# Does a larger η make an Ewald sum converge faster?

**The claim.** "Raise the splitting parameter $\eta$ and the Ewald sum converges sooner, because the interactions in real space are cut off more sharply."

**What limits it.** The claim holds for one half of the sum. The example is a model crystal: equal point charges on a bcc lattice, compressed along z, in a neutralizing background. Its energy is split into a sum over pair distances $r$, damped by $\mathrm{erfc}(\eta r)$, and a sum over wave numbers $G$, damped by $\exp(-G^2/4\eta^2)$.

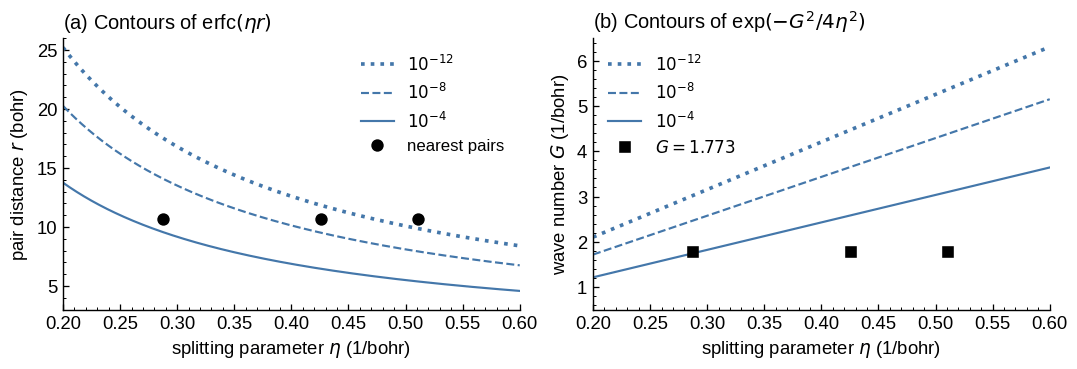

Follow the circles in (a) from left to right. The nearest pairs stay at the same distance while the contours sink beneath them. See which contour the last circle has cleared: that is how little of the pair interaction is left in real space.

Now follow the squares in (b). The first sits almost on the $10^{-4}$ line; the others fall ever further below it, where the damping factor is larger. This shell of waves counts for more as $\eta$ grows. The total energy stays the same, but the work has moved.

**The law.** One factor depends only on $\eta r$, the other only on $G/\eta$. At a fixed damping level, therefore,

$$r_c \propto \frac{1}{\eta}, \qquad G_c \propto \eta, \qquad r_c\,G_c = \text{constant},$$

where $r_c$ and $G_c$ are the cutoffs read from the contours. On the dashed curves at $\eta = 0.4$ bohr⁻¹, $r_c \approx 10$ bohr and $G_c \approx 3.4$ bohr⁻¹, a product of about 34. Repeat the reading at the right edge of both panels and multiply.

**Use it off the chart.** Suppose a program can afford waves only up to 0.85 bohr⁻¹, at the $10^{-8}$ level. The dashed line in (b) never gets that low, but the product still gives $r_c \approx 34/0.85 = 40$ bohr. Compared with $r_c \approx 20$ bohr, at the left edge of (a), the sphere of pairs holds roughly eight times as many terms, while the sphere of waves shrinks to about one eighth of its volume.

Cost: the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
